Efficiency of a mismatched cable feeding a plasma load

A radio-frequency cable dissipates part of the net power that enters it. When its characteristic impedance is real, the dissipated fraction grows with the mismatch at its far end. We derive the efficiency η = P_L/P_in, where P_L is the power absorbed by the load and P_in is the net power entering the cable. For a cable between match and plasma, the load is the electrode or coil with its discharge. For a cable between generator and match, the load is the matching network with everything behind it.

1. Premises and conventions

(a) The cable is a uniform, linear transmission line of length ℓ. Per unit length it has series resistance R′, series inductance L′, shunt conductance G′ and shunt capacitance C′. R′ and G′ are non-negative and not both zero.

(b) The line is in a sinusoidal steady state at angular frequency ω. Voltage V and current I are peak-value phasors with time factor exp(jωt), so the time-averaged power is ½ Re(V I*), the star denoting the complex conjugate.

(c) At this frequency the load has an impedance Z_L with positive real part R_L.

(d) The characteristic impedance of the line is real. We impose this premise in sections 4 to 6 and lift it in section 7.

The coordinate x runs from the load (x = 0) to the cable input (x = ℓ). Current and power count as positive toward the load.

2. Waves on the line

Kirchhoff's laws applied to a short piece of line give

dV/dx = (R′ + jωL′) I,   dI/dx = (G′ + jωC′) V.   (1)

Differentiating the first equation and inserting the second gives d²V/dx² = γ²V. We define the propagation constant γ and the characteristic impedance Z₀ by

γ = α + jβ = √[(R′ + jωL′)(G′ + jωC′)],
Z₀ = (R′ + jωL′)/γ = R₀(1 − jκ),   (2)

taking the root with α > 0. Here α is the amplitude attenuation per unit length, β the phase constant, R₀ the real part of Z₀, and κ measures the departure of Z₀ from a real value. The solution for V, and the current that follows from (1), are

V(x) = V₊ [exp(γx) + Γ exp(−γx)],
I(x) = (V₊/Z₀) [exp(γx) − Γ exp(−γx)].   (3)

The first term is the forward wave, which arrives at the load with amplitude V₊. The second is the reflected wave. The load condition V(0) = Z_L I(0) fixes the reflection coefficient:

Γ = (Z_L − Z₀)/(Z_L + Z₀) = ρ exp(jθ),   (4)

with magnitude ρ and phase θ.

A low-loss line is one for which p = R′/(ωL′) and q = G′/(ωC′) are both much smaller than 1. Writing the two factors in (2) as jωL′(1 − jp) and jωC′(1 − jq) and expanding to first order gives

β ≈ ω√(L′C′),   R₀ ≈ √(L′/C′),
α ≈ β(p + q)/2,   κ ≈ (p − q)/2.   (5)

Since Z₀² = (L′/C′)(1 − jp)/(1 − jq), premise (d) is equivalent to p = q. We call such a line balanced.

3. Power along the line

Abbreviate A = exp(γx) and B = Γ exp(−γx). The product V I* then contains

(A + B)(A − B)* = |A|² − |B|² + 2j Im(B A*),

where |A|² = exp(2αx), |B|² = ρ² exp(−2αx) and B A* = ρ exp[j(θ − 2βx)]. It also contains the factor 1/Z₀* = R₀(1 − jκ)/|Z₀|². Multiplying and taking half the real part gives

P(x) = K [exp(2αx) − ρ² exp(−2αx) + 2κρ sin(θ − 2βx)],   (6)

with K = |V₊|² R₀/(2|Z₀|²).

4. The efficiency

Premise (d) sets κ = 0. The last term of (6) vanishes, and the net power becomes a forward power K exp(2αx) minus a reflected power Kρ² exp(−2αx). Equation (4) gives 1 − ρ² = 4R_L Z₀/|Z_L + Z₀|², so ρ < 1 by premise (c). At the two ends of the line,

P_L = P(0) = K(1 − ρ²),
P_in = P(ℓ) = K [exp(2αℓ) − ρ² exp(−2αℓ)].

Dividing, and multiplying numerator and denominator by exp(−2αℓ), gives the result:

η = (1 − ρ²) exp(−2αℓ) / [1 − ρ² exp(−4αℓ)].   (7)

The amplitude V₊ has cancelled, so, for a given Z_L, η does not depend on the strength or the output impedance of the source.

For a matched load, ρ = 0, the efficiency is the one-way power transmission T = exp(−2αℓ). The one-way loss in decibels is −10 log₁₀ T. In terms of T,

η = (1 − ρ²) T / (1 − ρ²T²).   (8)

Each factor can now be read off. Of the forward power at the input, a fraction T reaches the load and a fraction (1 − ρ²)T is absorbed there. A fraction ρ²T² returns to the input after two passes, leaving 1 − ρ²T² as the net input.

5. Why a small loss can take most of the power

The heat released per unit length is ½R′|I|² + ½G′|V|². For real Z₀, equation (2) gives R′ = αZ₀ and G′ = α/Z₀. Using |A + B|² + |A − B|² = 2|A|² + 2|B|², the heat per unit length becomes

2αK [exp(2αx) + ρ² exp(−2αx)].

This equals dP/dx from (6), as energy conservation requires. The heating is thus proportional to the sum of the forward and reflected powers, while the delivered power is their difference. As ρ approaches 1 the difference at the load goes to zero and the sum does not.

Writing the exponentials in P_in as cosh 2αℓ ± sinh 2αℓ gives

1/η = cosh 2αℓ + [(1 + ρ²)/(1 − ρ²)] sinh 2αℓ.   (9)

The bracket rises steadily from 1 and diverges as ρ → 1. Hence η falls steadily from T to zero for any αℓ > 0, however small. With the standing-wave ratio at the load, S = (1 + ρ)/(1 − ρ), the bracket equals (S + 1/S)/2. To first order in αℓ,

1/η ≈ 1 + αℓ(S + 1/S).

When 1 − ρ² and αℓ are both small, the denominator of (7) is (1 − ρ²) + 4αℓ to first order, so

η ≈ (1 − ρ²)/[(1 − ρ²) + 4αℓ].   (10)

The load takes the fraction 1 − ρ² of the wave at each reflection, the cable takes 4αℓ on each round trip, and they share the net input in that ratio.

To find where the cable takes half, set η = ½ in (8). Then 2T(1 − ρ²) = 1 − ρ²T², and for T > ½ the solution is

ρ_half = √[(2T − 1)/(T(2 − T))].   (11)

For ρ > ρ_half the cable absorbs more power than the load.

6. Efficiency from readings at the cable input

An ideal directional coupler at x = ℓ, referenced to Z₀, reads the forward power P_f = K/T and the reflected power P_r = Kρ²T. Therefore

P_r/P_f = ρ²T²,   P_in = P_f − P_r.

The input sees a weaker reflection than the load produces: even in the limit of total reflection, P_r/P_f is T². Substituting K = T P_f and Kρ² = P_r/T into P_L = K(1 − ρ²) gives

P_L = T P_f − P_r/T.   (12)

The forward reading has to be multiplied by T and the reflected reading divided by T before they are subtracted.

7. Lines with a complex characteristic impedance

For κ ≠ 0, equation (6) still holds, with Γ referred to the complex Z₀. Evaluating it at both ends, and using sin(θ − 2βℓ) − sin θ = −2 sin βℓ cos(θ − βℓ), gives

P_L = K(1 − ρ² + 2κρ sin θ),
P_in − P_L = K(D₀ + D₁),   (13)

where

D₀ = [exp(2αℓ) − 1] + ρ²[1 − exp(−2αℓ)],
D₁ = −4κρ sin βℓ cos(θ − βℓ).

D₀ is the loss contained in (7). D₁ depends on the phase θ, and so on where the standing wave sits along the cable.

We can bound D₁. From (2), R′ = R₀(α + κβ) and G′ = R₀(α − κβ)/|Z₀|². Neither is negative, so |κ| ≤ α/β. The sum of the two terms of D₀ is at least twice their geometric mean, so D₀ ≥ 4ρ sinh αℓ ≥ 4ραℓ. Together these give

|D₁|/D₀ ≤ |sin βℓ|/(βℓ).   (14)

The phase-dependent loss vanishes for a whole number of half wavelengths, and its relative size is at most 1/(βℓ). Low loss by itself does not remove it, because (5) shows that κ and α shrink together when p and q are scaled down. For an unbalanced line the efficiency therefore follows from (13).

8. Illustration: a generator-side cable during Cl₂ ignition

A cable of length 10 m connects a 13.56 MHz generator to the match of a Cl₂ etch chamber. The forward power at the cable input is held at 500 W. For the model cable we assume a balanced line with Z₀ = 50 Ω, a phase velocity of 2.0 × 10⁸ m/s and a one-way loss of 0.3 dB. Then αℓ = 0.0345, βℓ = 4.26 and T = 0.933. By (11), the cable takes half the net input at ρ_half = 0.933, a standing-wave ratio of 28.8.

We represent ignition by three steady states, each with an assumed impedance at the match input. The results belong to this model.

Unlit gas: Z_L = (1 − j50) Ω.
Plasma lit, match not yet tuned: Z_L = (20 − j30) Ω.
Match tuned: Z_L = Z₀.

Equations (4), (8) and (12) give:

Quantity | Unlit | Lit, untuned | Tuned
ρ at the load | 0.980 | 0.557 | 0
Reflected reading P_r (W) | 418.4 | 135.1 | 0
Net input P_in (W) | 81.6 | 364.9 | 500.0
Load power P_L (W) | 18.3 | 321.8 | 466.6
Heat in the cable (W) | 63.3 | 43.0 | 33.4
Efficiency η (%) | 22.4 | 88.2 | 93.3

In the unlit state ρ exceeds ρ_half. Multiplying the net reading by T, as for a matched load, would suggest that 76.1 W enters the match, whereas the load power is 18.3 W.

To see the effect of premise (d), keep L′, C′, the sum p + q and the unlit Z_L fixed, so that α is unchanged to first order. With all the loss in the conductors (q = 0), equation (13) gives η = 19.5 %. With all of it in the dielectric (p = 0), it gives 26.3 %. In these two cases D₁/D₀ is 0.19 and −0.19, within the bound of 0.21 set by (14). For all three cables, most of the net input becomes cable heat while the gas is unlit. The balanced cable, which loses 6.7 % of the net input when the match is tuned, loses 77.6 % of it before ignition.

The efficiency stays near T at moderate mismatch and then drops to zero as ρ approaches 1, later and more abruptly the smaller the cable loss. The curves show (8) for balanced lines with one-way losses of 0.1, 0.3 and 1 dB. Of the three states marked on the curve of the model cable, the tuned and untuned ones lie on the flat part, while the unlit one, at ρ = 0.980, lies on the steep fall beyond ρ_half = 0.933.

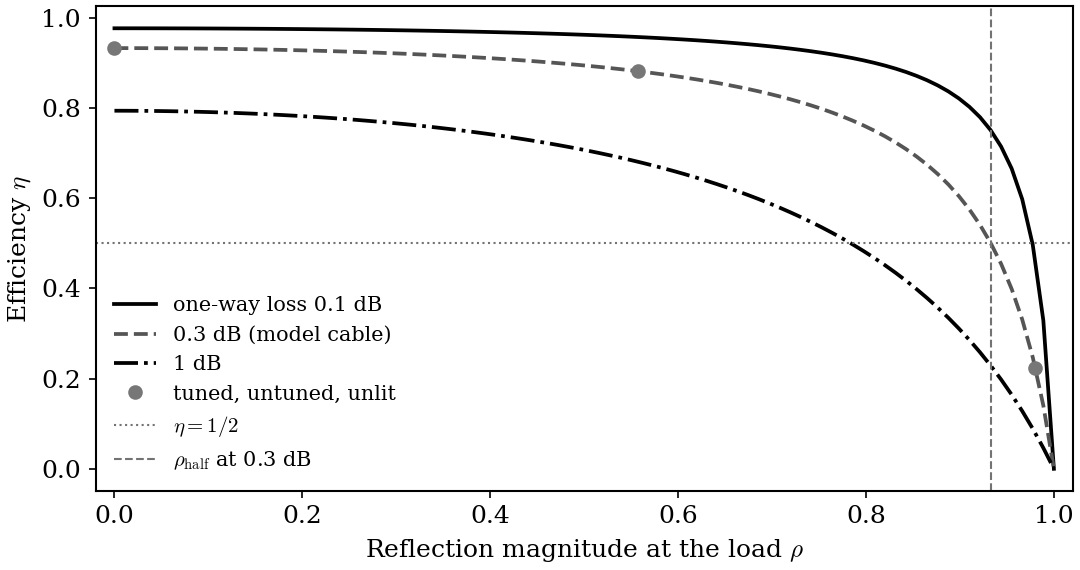

